# Autocatalytic ageing of a stored hydride gas

Consider a hydride gas that decomposes on the wall of its vessel and leaves a solid behind. If that solid catalyses the decomposition strongly enough, each increment of deposit speeds up the formation of the next, until the shrinking supply of hydride slows the reaction again. This tutorial builds the rate law for that process from a mole balance and solves it. From the solution it derives the time and height of the rate peak, the pressure history and the shelf life, and then evaluates them for a model vessel of germane.

## 1. Premises and notation

A vessel of volume $V$ and inner wall area $A$ is filled at time $t=0$ with $N_0$ moles of a pure hydride $\mathrm{MH}_n$, where M is the element that forms the solid. The reaction is

$$\mathrm{MH}_n(\mathrm g)\;\longrightarrow\;\mathrm M(\mathrm s)+\tfrac n2\,\mathrm H_2(\mathrm g). \tag{1}$$

For germane, M is Ge and $n=4$. The results hold under the following five premises.

1. **Closed, rigid vessel.** Nothing enters or leaves after filling. The gas volume is taken as constant, so the volume of the deposit is left out of the balance.
2. **Uniform state.** The temperature $T$ is uniform and constant, which means that the surroundings take up any heat of reaction. The gas is ideal and has the same composition everywhere, including the pores of the deposit.
3. **One irreversible surface reaction.** Reaction (1) runs forward on surfaces, and there is no reaction in the gas volume. The solid stays on the wall. The hydrogen stays in the gas and has no effect on the rate.
4. **Two parallel first-order channels.** At hydride concentration $c$, a unit area of wall decomposes $\kappa_w c$ moles per unit time, and a unit area of deposit decomposes $\kappa_d c$. The coefficients $\kappa_w$ and $\kappa_d$ are positive, have the dimension of a velocity and are constant at fixed temperature.
5. **An open, porous deposit.** A deposit of $N_s$ moles offers the gas an area $aN_s$, with a constant molar surface area $a$, and it leaves the wall accessible. The vessel starts with no deposit, except in the refilling case of Section 6.

Let $N(t)$ be the number of moles of hydride remaining. The **conversion** is the fraction of the charge that has decomposed,

$$x=1-\frac{N}{N_0},\qquad x(0)=0 .$$

The word **rate** means $v=dx/dt$, which has the dimension of inverse time. Pressures are absolute, $R$ is the molar gas constant and $\ln$ is the natural logarithm.

## 2. From the mole balance to the rate law

By premise 4 each channel consumes hydride in proportion to its area and to the concentration $c=N/V$. Adding the two channels, with the deposit area of premise 5, gives

$$\frac{dN}{dt}=-\left(\kappa_w A+\kappa_d\,a\,N_s\right)\frac{N}{V}. \tag{2}$$

Each mole of hydride lost leaves one mole of solid, so $N_s=N_0x$ and $N=N_0(1-x)$. Substituting these into (2) and dividing by $-N_0$ yields

$$\frac{dx}{dt}=(k_0+k_1x)(1-x), \tag{3}$$

with the two rate constants

$$k_0=\frac{\kappa_w A}{V},\qquad k_1=\frac{\kappa_d\,a\,N_0}{V}=\frac{\kappa_d\,a\,p_0}{RT}. \tag{4}$$

The last form uses the ideal-gas law for the fill pressure, $p_0=N_0RT/V$.

The first factor in (3) is the catalytic activity of all surfaces together, and it grows with conversion. The second is the fraction of hydride still available, and it falls. The constant $k_0$ is the initial rate in a clean vessel. It depends on the ratio of wall area to volume and is independent of the fill pressure. The constant $k_1$ is the activity that the deposit would have if the whole charge had decomposed. It is proportional to the fill pressure and independent of the wall area.

The two channels contribute equally when $k_1x=k_0$. If $k_1>k_0$, the deposit therefore becomes the main catalyst once the conversion passes $k_0/k_1$.

## 3. Solving the rate law

### The conversion stays below one

The right side of (3) is a polynomial in $x$. By the Picard–Lindelöf theorem, one solution and no other passes through each initial point, so two different solutions cannot meet. The constant function $x=1$ is a solution. The solution that starts at $x=0$ therefore cannot reach 1 at any finite time.

For $0\le x<1$ both factors in (3) are positive. The conversion thus rises strictly with time and remains in this interval, and division by $1-x$ is allowed.

### A substitution that makes the equation linear

Introduce the ratio of decomposed to remaining hydride,

$$u=\frac{x}{1-x},\qquad x=\frac{u}{1+u}. \tag{5}$$

Since $du/dx=1/(1-x)^2$, the chain rule and (3) give

$$\frac{du}{dt}=\frac{k_0+k_1x}{1-x}.$$

Define the sum of the rate constants,

$$s=k_0+k_1 .$$

The numerator can then be written as $k_0+k_1x=k_0(1-x)+sx$, and the equation becomes

$$\frac{du}{dt}=k_0+s\,u,\qquad u(0)=0 .$$

Multiplying by the integrating factor $e^{-st}$ turns this into

$$\frac{d}{dt}\left(u\,e^{-st}\right)=k_0\,e^{-st}.$$

Integration from 0 to $t$ gives $u\,e^{-st}=(k_0/s)(1-e^{-st})$, that is,

$$u(t)=\frac{k_0}{s}\left(e^{st}-1\right). \tag{6}$$

### The conversion as a function of time

To return to $x$ we need $1+u$. From (6) and $s-k_0=k_1$,

$$1+u=\frac{k_1+k_0e^{st}}{s}.$$

Inserting this and (6) into (5) gives the ageing curve:

$$\boxed{\,x(t)=\frac{k_0\left(e^{st}-1\right)}{k_1+k_0e^{st}}\,},\qquad 1-x(t)=\frac{s}{k_1+k_0e^{st}}. \tag{7}$$

The curve starts at $x=0$ and tends to 1 as $t\to\infty$. Setting $k_1=0$ removes the autocatalysis and leaves first-order decay, $x=1-e^{-k_0t}$.

Expanding (7) about $t=0$ gives

$$x=k_0t+\tfrac12k_0(k_1-k_0)\,t^2+O(t^3).$$

The initial slope contains no information on $k_1$. Two vessels with the same $k_0$ start at the same rate, however different the activity of their deposits. The autocatalysis first appears in the curvature.

## 4. The maximum rate

### When a peak exists

By (3) the rate is a quadratic function of the conversion,

$$v=k_0+(k_1-k_0)\,x-k_1x^2 .$$

Its time derivative follows from the chain rule:

$$\frac{dv}{dt}=\left(k_1-k_0-2k_1x\right)v . \tag{8}$$

Because $v>0$, the bracket fixes the sign, and there are two cases.

- If $k_1\le k_0$, the bracket is negative for every $x>0$. The rate is greatest at the moment of filling and falls from then on.
- If $k_1>k_0$, the bracket starts positive, falls steadily as $x$ rises and changes sign once. The rate passes through a single maximum, and $x(t)$ is S-shaped.

By (4), the condition $k_1>k_0$ is the same as $\kappa_d\,aN_0>\kappa_wA$. A peak occurs after filling when the deposit from the whole charge would be more active than the wall.

### Position and height of the peak

Take $k_1>k_0$ and mark values at the peak with a star. The bracket in (8) vanishes at

$$x^*=\frac{k_1-k_0}{2k_1}. \tag{9}$$

This is less than $1/2$, so the peak comes before half the charge is gone. At this conversion the two factors of (3) are

$$k_0+k_1x^*=\frac s2,\qquad 1-x^*=\frac{s}{2k_1},$$

and their product is the maximum rate,

$$v^*=\frac{s^2}{4k_1}. \tag{10}$$

To find the time of the peak, form $u^*=x^*/(1-x^*)=(k_1-k_0)/s$ and set it equal to (6). This gives $k_0(e^{st^*}-1)=k_1-k_0$, hence $e^{st^*}=k_1/k_0$ and

$$\boxed{\,t^*=\frac{1}{s}\ln\frac{k_1}{k_0}\,},\qquad k_1>k_0 . \tag{11}$$

### Shape and width of the peak

Differentiating the expression for $1-x$ in (7) and changing the sign gives

$$v(t)=\frac{k_0s^2e^{st}}{\left(k_1+k_0e^{st}\right)^2}.$$

By (11), $k_0e^{st}=k_1e^{s(t-t^*)}$. Substituting this and using $e^{z}/(1+e^{z})^2=1/[4\cosh^2(z/2)]$ leads to

$$v(t)=\frac{v^*}{\cosh^2\!\left[s(t-t^*)/2\right]}. \tag{12}$$

The rate is a symmetric pulse centred on $t^*$. It has half its peak value where the hyperbolic cosine equals $\sqrt2$, that is, where $s|t-t^*|/2=\ln(1+\sqrt2)$. The full width at half maximum is therefore

$$\Delta t=\frac{4\ln(1+\sqrt2)}{s}. \tag{13}$$

Both half-maximum points lie after filling if $t^*>\Delta t/2$, which by (11) means $k_1/k_0>(1+\sqrt2)^2$.

## 5. What a pressure gauge shows

### Pressure and hydrogen content

At conversion $x$ the gas contains $N_0(1-x)$ moles of hydride and $(n/2)N_0x$ moles of hydrogen. At fixed $T$ and $V$ the pressure is proportional to their sum:

$$p=p_0\left[1+\left(\frac n2-1\right)x\right].$$

For germane, with $n=4$, the pressure and the mole fraction $y$ of hydrogen are

$$p=p_0(1+x),\qquad y=\frac{2x}{1+x}. \tag{14}$$

The pressure tends to $2p_0$, whatever the rate constants are. Its slope is $dp/dt=p_0v$, so for $k_1>k_0$ it rises fastest at $t^*$, with slope $p_0v^*$.

### Both rate constants from two readings

For germane, (5) and (14) turn a pressure reading at the storage temperature into a value of $u$:

$$u=\frac{p-p_0}{2p_0-p}.$$

Let $u_1$ and $u_2$ be the values at times $\tau$ and $2\tau$ after filling. Equation (6) and the factorisation $e^{2s\tau}-1=(e^{s\tau}-1)(e^{s\tau}+1)$ give

$$\frac{u_2}{u_1}=e^{s\tau}+1 .$$

This fixes $s$. Putting $e^{s\tau}-1=(u_2-2u_1)/u_1$ back into (6) at time $\tau$ then fixes $k_0$:

$$s=\frac1\tau\ln\!\left(\frac{u_2}{u_1}-1\right),\qquad k_0=\frac{s\,u_1^2}{u_2-2u_1},\qquad k_1=s-k_0 . \tag{15}$$

It follows that $k_1>0$ is equivalent to $u_2/u_1>2+u_1$, while first-order decay gives equality. Within the model, the fill pressure and two later readings determine the whole ageing curve, and both readings may be taken before the peak.

## 6. Shelf life and what changes it

Define the shelf life $t_L$ as the time at which the conversion reaches a specified limit $x_L$, with $0<x_L<1$. For germane, a limit $y_L$ on the hydrogen fraction corresponds by (14) to $x_L=y_L/(2-y_L)$.

Solving (6) for the time gives $st=\ln(1+su/k_0)$. With $u=x_L/(1-x_L)$ this becomes

$$t_L=\frac1s\ln\frac{k_0+k_1x_L}{k_0(1-x_L)}. \tag{16}$$

Separating the variables in (3) gives the same time as an integral:

$$t_L=\int_0^{x_L}\frac{dx}{(k_0+k_1x)(1-x)}. \tag{17}$$

The integrand decreases when either rate constant increases. The shelf life is therefore shorter than the first-order estimate obtained from the initial rate alone:

$$t_L<t_{L,0}=-\frac{\ln(1-x_L)}{k_0}. \tag{18}$$

### Passivating the wall

Suppose a wall treatment divides $\kappa_w$, and with it $k_0$, by a factor $f>1$ and leaves $k_1$ unchanged. The first-order estimate (18) grows by the factor $f$. According to (17), the gain in shelf life with autocatalysis is

$$\delta t_L=\int_0^{x_L}\left[\frac{1}{k_0/f+k_1x}-\frac{1}{k_0+k_1x}\right]\frac{dx}{1-x}.$$

The bracket is positive, and $1/(1-x)\le1/(1-x_L)$ over the range of integration. Replacing that factor by its largest value and integrating the bracket gives

$$\delta t_L<\frac{1}{k_1(1-x_L)}\ln\frac{k_0+fk_1x_L}{k_0+k_1x_L}<\frac{\ln f}{k_1(1-x_L)}. \tag{19}$$

The second inequality holds because $k_0+fk_1x_L<f(k_0+k_1x_L)$. The time gained by passivation thus grows at most logarithmically with $f$, on a time scale set by the activity of the deposit.

### Lowering the fill pressure

By (4), a smaller charge lowers $k_1$ in proportion and leaves $k_0$ unchanged. By (17) the shelf life lengthens, but by (18) it stays below $t_{L,0}$, which it approaches as $p_0\to0$. The delayed peak disappears when $k_1\le k_0$, that is, when

$$p_0\le\frac{\kappa_wA\,RT}{\kappa_d\,aV}.$$

### Refilling over an old deposit

Suppose the vessel already holds $\rho N_0$ moles of deposit with the same $a$ and $\kappa_d$, where $N_0$ is the new charge. Then $N_s=N_0(\rho+x)$ in (2), and the activity factor in (3) becomes $k_0+k_1\rho+k_1x$. All the formulas for the ageing curve, the peak and the shelf life carry over with the replacements

$$k_0\to k_0'=k_0+k_1\rho,\qquad s\to k_0'+k_1 . \tag{20}$$

A residue of $\rho=k_0/k_1$ doubles the initial rate. For $\rho\ge1-k_0/k_1$ we have $k_0'\ge k_1$, and the new charge decomposes fastest at the moment of filling.

### Changing the storage temperature

Add the premise that $\kappa_w$ and $\kappa_d$ follow the Arrhenius law with a common activation energy $E_a$, and that $a$ is independent of temperature. For a given charge $N_0/V$ is fixed. Storage at $T'$ in place of $T$ then multiplies both constants in (4) by

$$g=\exp\!\left[-\frac{E_a}{R}\left(\frac1{T'}-\frac1T\right)\right]. \tag{21}$$

Dividing the numerator and denominator of (7) by $k_0$ shows that $x$ depends on the two combinations $k_1/k_0$ and $st$. The first is unchanged and the second is multiplied by $g$. The ageing curve keeps its shape, the times $t^*$, $\Delta t$ and $t_L$ are divided by $g$, and $v^*$ is multiplied by $g$.

## 7. Numerical illustration: germane in a warm vessel

A vessel with a volume of 0.01 m³ and a wall area of 0.3 m² is filled with germane to 200 kPa and held at 330 K. A porous germanium film grows on its wall. The conversion limit is 0.01, and the mass of a germanium atom is taken as 72.63 amu.

The four kinetic parameters below are assumed. The results are those of this model vessel and are not measured properties of germane or germanium.

| Assumed parameter | Value |
|---|---|
| Wall coefficient $\kappa_w$ | 5 × 10⁻¹¹ m/s |
| Deposit coefficient $\kappa_d$ | 5 × 10⁻¹⁰ m/s |
| Molar surface area $a$ of the film | 10 m²/mol |
| Common activation energy $E_a$ | 100 kJ/mol |

**Rate constants.** The charge is $N_0=p_0V/RT$ = 0.729 mol. Equation (4) gives $k_0$ = 1.30 × 10⁻⁴ per day and $k_1$ = 0.0315 per day. Their ratio is $k_1/k_0$ = 243, so the rate has a delayed peak. The film overtakes the wall as a catalyst at a conversion of 0.00412, before the limit is reached.

**The peak.** Equations (9) and (11) place the maximum rate at $t^*$ = 174 days and $x^*$ = 0.498. By (10) it is 61.2 times the initial rate. The pressure then climbs by 1.59 kPa per day, compared with 0.0259 kPa per day just after filling. The width (13) of the peak is 111 days.

**The history.** Equations (7) and (14) give the following values. The film mass is that of $N_0x$ moles of germanium.

| Time (days) | Conversion $x$ | Pressure (kPa) | Hydrogen fraction $y$ | Film mass (g) |
|---|---|---|---|---|
| 30 | 0.00644 | 201.3 | 0.0128 | 0.341 |
| 60 | 0.0227 | 204.5 | 0.0444 | 1.20 |
| 120 | 0.151 | 230.2 | 0.263 | 8.00 |
| 174 (peak) | 0.498 | 299.6 | 0.665 | 26.4 |
| 240 | 0.890 | 378.0 | 0.942 | 47.1 |
| 360 | 0.997 | 399.4 | 0.999 | 52.8 |

The first two rows form a pair of readings at $\tau$ and $2\tau$. Before rounding they give $u_2/u_1$ = 3.58, above the first-order value $2+u_1$ = 2.01, and (15) returns the two rate constants.

**Shelf life.** Equation (16) gives $t_L$ = 39.3 days, whereas the first-order estimate (18) is 77.5 days. The next table changes one condition at a time, as in Section 6.

| Case | Shelf life $t_L$ (days) | Peak time $t^*$ (days) |
|---|---|---|
| Vessel as described | 39.3 | 174 |
| Wall coefficient divided by 10 | 102.9 | 247 |
| Fill pressure lowered to 50 kPa | 60.6 | 513 |
| Old deposit with $\rho$ = 0.05 | 5.4 | 88 |
| Same charge stored at 300 K | 1504 | 6648 |

Passivation adds 63.6 days of shelf life, within the bound of 73.9 days from (19). The lower fill pressure lengthens the shelf life but leaves it below the first-order estimate. The old deposit shortens it by a factor of 7.26. With the assumed activation energy, cooler storage gives the largest gain among these cases, lengthening both the shelf life and the time to the peak by the factor $1/g$ = 38.3.

Compared with first-order decay, $x=1-e^{-k_0t}$, the vessel as described starts at the same rate but soon pulls far ahead, as the plot of conversion on a logarithmic axis shows. The other curves are the three changed cases of the table that stay at 330 K, and each curve crosses the limit $x_L$ = 0.01 at its shelf life. The old deposit brings the steep rise forward and passivation delays it, whereas the lower fill pressure makes the rise itself slower.

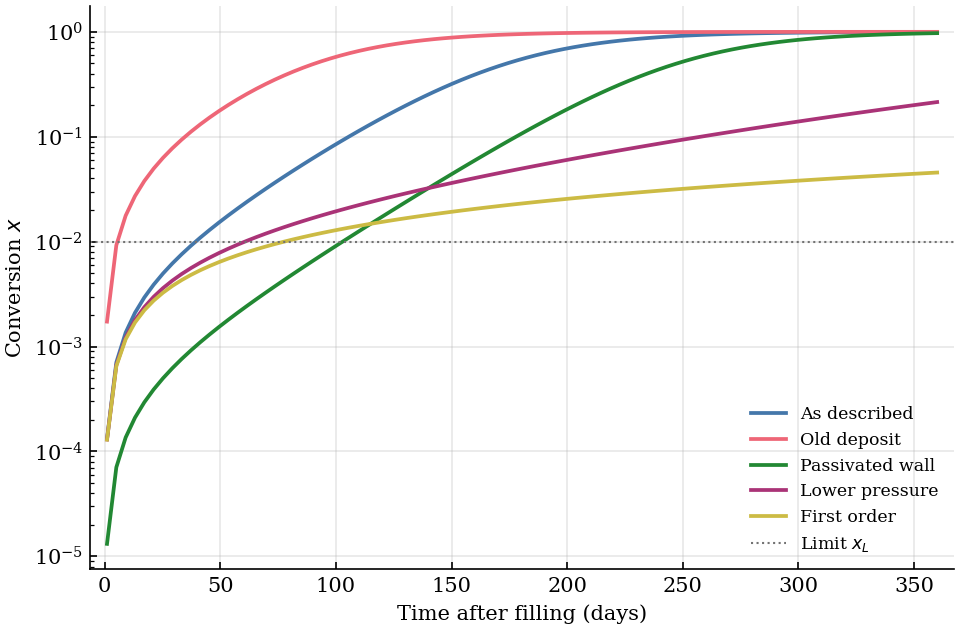

